# Vibrational emission in a one-atom contact: how large is it?

Consider a model contact with one electronic level, coupled equally to two leads, and one weakly coupled vibration. Electrons and vibration are cold. Above a threshold voltage, electrons can emit a vibrational quantum, and the conductance steps by gain minus loss. Moving the level changes $T$, the probability of crossing without emission; an emitter crosses with probability $1-T$.

**1. How large is the biggest step beside the ordinary conductance?**

At $T=1$ the gain is zero, so the top of the dashed curve gives the whole step: a fall of just under 200 nS. The ordinary conductance there is $2e^2/h\approx77.5$ µS, or 77,500 nS. The step is about a quarter of one percent.

**2. Where does the step vanish, and has emission stopped there?**

Find where the curves meet away from the origin. Both stand near 24 nS, so emission continues. An emitter is as likely to cross as it would have been without emitting, and the two contributions cancel.

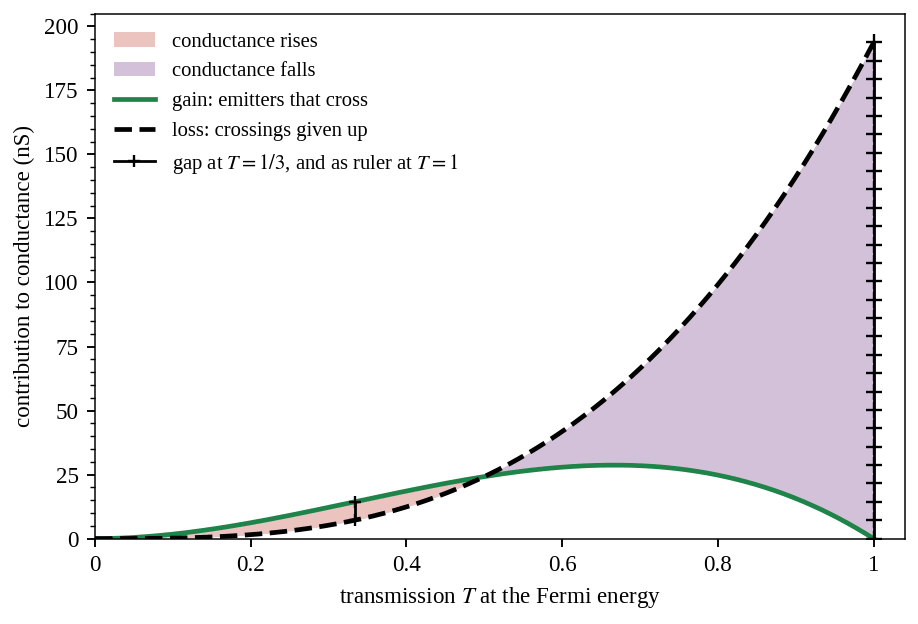

**3. How many of the largest rises fit into the largest fall?**

The short bar at $T=1/3$ marks the largest rise. Count the spaces between ticks on the ruler at the right edge. Two factors explain your count. Emission events scale as $T^2$, so they are nine times as frequent at $T=1$ as at $T=1/3$. Each also changes the charge crossing by $1-2T$ electrons: $+1/3$ at the bar, $-1$ at the edge, three times the size. Multiply the factors and compare.

**4. In what range can one curve be neglected?**

Try $T=0.2$. Green reads about 6 nS and dashed about 1.5 nS, leaving a rise of 4.5 nS. Green alone overstates it by a third. In general the relative error is

$$\frac{\text{loss}}{\text{gain}-\text{loss}}=\frac{T}{1-2T},$$

which stays below 10% only for $T<0.083$. Exchanging $T$ and $1-T$ exchanges the roles: dashed alone is equally good only for $T>0.917$. Between these limits, the step needs both curves.